## Reading a die's earlier temperature from a later one

**Student:** I have three temperatures from inside a silicon die and I want the profile at an earlier time. Why can't I run the heat equation backwards and report what comes out?

**Lecturer:** You can run it backwards, but the report also needs an error bound. Let us fix the model first. The die has thickness $L$ = 500 µm, and temperature varies with depth $x$ alone. Both faces are held at the same fixed temperature, and $u(x,t)$ is the excess above it. The heater is switched off at $t=0$, so from then on

$$\partial_t u = D\,\partial_x^2 u,\qquad u(0,t)=u(L,t)=0,\qquad D=k/C .$$

The conductivity is $k$ = 130 W/(m K), a compiled value (Ioffe Institute). The heat capacity per volume is an assumed constant, $C$ = 1.6 J/(cm³ K), so the results below are the model's.

The readings, made for this exercise and rounded to a tenth of a kelvin, were taken at $T$ = 0.2 ms:

| depth | $L/4$ | $L/2$ | $3L/4$ |
|---|---|---|---|
| excess $u_j$ (K) | 16.1 | 21.0 | 13.8 |

Each reading is off by at most $\delta$ = 0.05 K. We also know beforehand that $0\le u(x,0)\le M$ with $M$ = 80 K. The unknowns are the sine coefficients $b_n$ of the profile at switch-off.

### The backward run

**Student:** Then I expand in sines. Each one decays at its own rate:

$$u(x,t)=\sum_{n\ge1} b_n\,e^{-n^2\kappa t/T}\sin\frac{n\pi x}{L},\qquad \kappa=\frac{\pi^2DT}{L^2}.$$

Here $\kappa$ = 0.642. With three readings I fit three coefficients.

**Lecturer:** The sensor depths make that easy. For $n,m\in\{1,2,3\}$,

$$\sum_{j=1}^{3}\sin\frac{n\pi j}{4}\,\sin\frac{m\pi j}{4}=2\,\delta_{nm},$$

so the fitted coefficients at time $T$ and at time zero are

$$\hat c_n=\frac12\sum_{j=1}^3u_j\sin\frac{n\pi j}{4},\qquad \hat b_n=e^{n^2\kappa}\,\hat c_n .$$

**Student:** I get $\hat c_1$ = 21.1 K, $\hat c_2$ = 1.15 K and $\hat c_3$ = 0.0712 K. The growth factors are 1.90, 13.0 and 322. That gives $\hat b_1$ = 40.0 K, $\hat b_2$ = 15.0 K and $\hat b_3$ = 22.9 K. What is wrong with stopping here?

**Lecturer:** The factors that multiply $\hat c_n$ multiply its error too. There is also a gap in the fit: $\sin(4\pi x/L)$ vanishes at all three sensors. You could add any multiple of it to the profile without changing a reading.

**Student:** So the readings alone leave $b_4$ completely free. What limits it?

**Lecturer:** The prior bound does. Since $0\le u(x,0)\le M$,

$$|b_n|\le\frac{2}{L}\int_0^L M\left|\sin\frac{n\pi x}{L}\right|dx=\frac{4M}{\pi}.$$

For $n\ge4$ we have $n^2-16=(n-4)(n+4)\ge8(n-4)$. A geometric series therefore bounds everything above the third mode at time $T$:

$$\sum_{n\ge4}|b_n|e^{-n^2\kappa}\le\rho,\qquad \rho=\frac{4M}{\pi}\,\frac{e^{-16\kappa}}{1-e^{-8\kappa}} .$$

Here $\rho$ = 0.00357 K, which is below the reading error $\delta$.

**Student:** Then the first three modes, evaluated at a sensor, differ from my reading by at most $\delta+\rho$. I put that into the formula for $\hat c_n$ with the worst signs:

$$|\hat b_n-b_n|\le e^{n^2\kappa}\,s_n(\delta+\rho),\qquad s_n=\frac12\sum_{j=1}^3\left|\sin\frac{n\pi j}{4}\right| .$$

The sums are $s_1=s_3=(1+\sqrt2)/2$ and $s_2=1$.

**Lecturer:** Now the coefficients can be reported:

| $n$ | $\hat b_n$ (K) | error at most (K) |
|---|---|---|
| 1 | 40.02 | 0.12 |
| 2 | 14.97 | 0.70 |
| 3 | 22.9 | 20.8 |

The third error bound exceeds half the value it belongs to.

### What the prior bound buys

**Student:** The third coefficient is poor and the higher ones are unseen. Why should an intermediate time be any better?

**Lecturer:** Because the size of an error cannot follow an arbitrary curve in time. Take two solutions with the same $D$ and the same face temperatures. Their difference $w$ solves the same equation with zero face values. Let $w_n$ be its sine coefficients at $t=0$, and write $\lambda_n=n^2\kappa/T$. Measure size by the root mean square over depth:

$$\|w(t)\|^2=\frac1L\int_0^Lw^2\,dx=\frac12\sum_n w_n^2e^{-2\lambda_nt}.$$

Call this sum, with its factor one half, $N(t)$. If $w$ is not zero, then $N(t)>0$ at every $t\geq 0$. For $t>0$ the exponentials allow differentiation term by term. With the weights $p_n=w_n^2e^{-2\lambda_nt}/(2N)$, which add up to 1,

$$\frac{d}{dt}\ln N=-2\langle\lambda\rangle,\qquad \frac{d^2}{dt^2}\ln N=4\left(\langle\lambda^2\rangle-\langle\lambda\rangle^2\right)\ge0,$$

where $\langle\cdot\rangle$ is the average with weights $p_n$.

**Student:** The second derivative is four times a variance, so $\ln N$ is convex. You still need the endpoint $t=0$.

**Lecturer:** $N$ is continuous there because $\sum w_n^2$ is finite. A convex function lies on or below its chord, so for $0\le t\le T$

$$\ln N(t)\le\left(1-\frac tT\right)\ln N(0)+\frac tT\ln N(T).$$

Halve this and exponentiate:

$$\boxed{\;\|w(t)\|\le\|w(0)\|^{1-t/T}\,\|w(T)\|^{t/T}\;}$$

For $w=0$ there is nothing to prove. The same steps hold for a discretised simulator $\dot w=-Aw$ with a constant real symmetric matrix $A$: its eigenvalues take the place of $\lambda_n$, and the Euclidean norm replaces the root mean square.

**Student:** Could a cleverer proof put a smaller factor on the right?

**Lecturer:** Not for all $w$. If $w$ is a single sine, the variance is zero and the two sides are equal.

### Applying it to the readings

**Student:** Then let $w$ be my three-mode fit minus the true solution. I need its size at both ends. At $t=0$ the true profile lies between 0 and $M$, but does the fit?

**Lecturer:** Check it. With $z=\cos(\pi x/L)$, the fit at $t=0$ is $\sin(\pi x/L)$ times

$$\hat b_1+2\hat b_2z+\hat b_3(4z^2-1)=\hat b_3\left(2z+\frac{\hat b_2}{2\hat b_3}\right)^2+\hat b_1-\hat b_3-\frac{\hat b_2^2}{4\hat b_3}.$$

Since $\hat b_3>0$, this is at least the constant part, 14.7 K, so the fit is nowhere negative. It is also at most $\hat b_1+\hat b_2+\hat b_3$ = 77.9 K, which is below $M$. Both profiles lie between 0 and $M$, hence $|w(x,0)|\le M$ and $\|w(0)\|\le M$.

**Student:** At time $T$ the three-mode part of $w$ is at most $\delta+\rho$ at each sensor. How do three points control a mean over the whole depth?

**Lecturer:** By the same orthogonality. For a sum of the first three sines, the mean square over depth is one quarter of the sum of the squared sensor values. The higher modes add at most $\rho^2/2$, because the sum of their squared amplitudes is no larger than the square of the sum of their magnitudes. So

$$\|w(T)\|\le\varepsilon,\qquad \varepsilon^2=\frac34(\delta+\rho)^2+\frac12\rho^2,$$

which gives $\varepsilon$ = 0.0465 K. The error of the reconstruction then obeys

$$\|w(t)\|\le M^{1-t/T}\,\varepsilon^{t/T}.$$

**Student:** At $t=T/2$ that is $\sqrt{M\varepsilon}$ = 1.93 K. The fitted profile there has coefficients 29.0 K, 4.15 K and 1.28 K. So I can report that profile with a root-mean-square error of at most 1.93 K, with the unseen modes included.

**Lecturer:** And you can ask how far back a chosen tolerance $\eta<M$ reaches. Setting the bound equal to $\eta$ gives

$$t_\eta=T\,\frac{\ln(M/\eta)}{\ln(M/\varepsilon)} .$$

For $\eta$ = 5 K this is $t_\eta$ = 0.0744 ms. From that time up to $T$ the bound guarantees the tolerance.

**Student:** If I want $t=0$, can't I buy better thermometers?

**Lecturer:** Cutting $\varepsilon$ by a factor of ten cuts the bound by $10^{t/T}$. At $T/2$ you gain $\sqrt{10}$, and at $t=0$ you gain nothing.

**Student:** Is that a weakness of the bound or of the problem?

**Lecturer:** Of the problem. Take the two starting profiles

$$\frac M2\pm\frac M2\sin\frac{n\pi x}{L}.$$

Both lie between 0 and $M$. Their difference has size $M/\sqrt2$ at $t=0$ and $e^{-n^2\kappa}M/\sqrt2$ at $T$. As $n$ grows, the later difference tends to zero while the earlier one stays put. No accuracy at $T$, together with this prior bound, can make the whole profile at $t=0$ stable in this norm.

**Student:** You assumed $C$, and it enters $\kappa$. Does the theorem cover an error there?

**Lecturer:** No, because $w$ was the difference of two solutions with the same $D$. That error needs its own derivative. At fixed readings, $\hat b_n=e^{n^2\kappa}\hat c_n$ gives

$$\frac{d\ln|\hat b_n|}{d\ln\kappa}=n^2\kappa .$$

For $n=3$ the factor is 5.77, so to first order a one percent change in $\kappa$ changes $\hat b_3$ by 5.77 percent. The error bounds we derived hold for the stated $\kappa$.

### Opening the envelope

**Student:** The data were made up, so the true coefficients exist. What were they?

**Lecturer:** $b_1$ = 40 K, $b_2$ = 15 K, $b_3$ = 8 K, and zero for all higher $n$. They give 16.06 K, 21.03 K and 13.76 K at the sensors, which round to your readings. All three coefficients fall within your error bounds. Here is the actual error of the fit beside the guarantee:

| time | actual $\lVert w\rVert$ (K) | bound (K) |
|---|---|---|
| $0$ | 10.6 | 80 |
| $T/4$ | 2.49 | 12.4 |
| $T/2$ | 0.588 | 1.93 |
| $3T/4$ | 0.139 | 0.299 |
| $T$ | 0.0339 | 0.0465 |

**Student:** So my backward run missed the third coefficient by 14.9 K, yet the profile at $T/2$ is off by 0.588 K. The readings and the prior bound had already guaranteed at most 1.93 K, before the envelope was opened.

The plot below shows the fitted and the true profile over the depth at $t=0$ and at $t=T/2$, with $\kappa$ = 0.642 throughout. At switch-off my fit is too low in the middle of the die and too high towards both faces. At $T/2$ the two profiles nearly coincide.

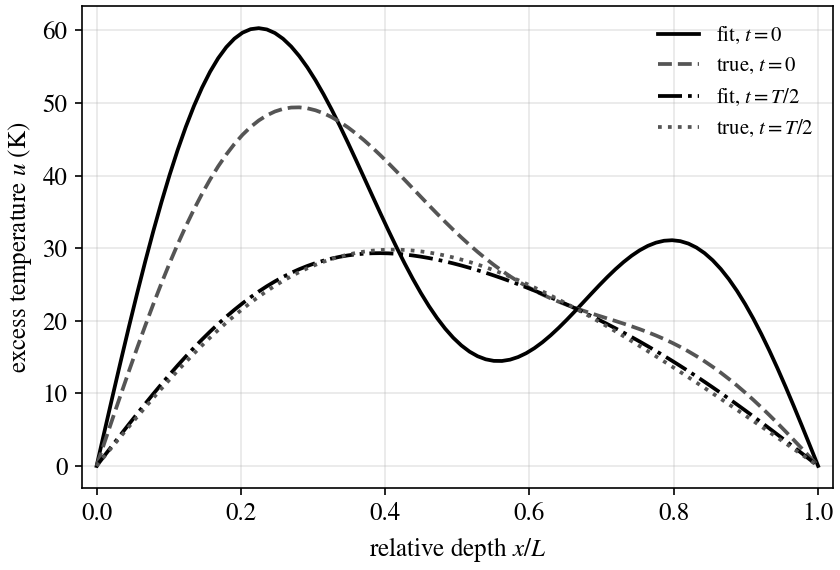

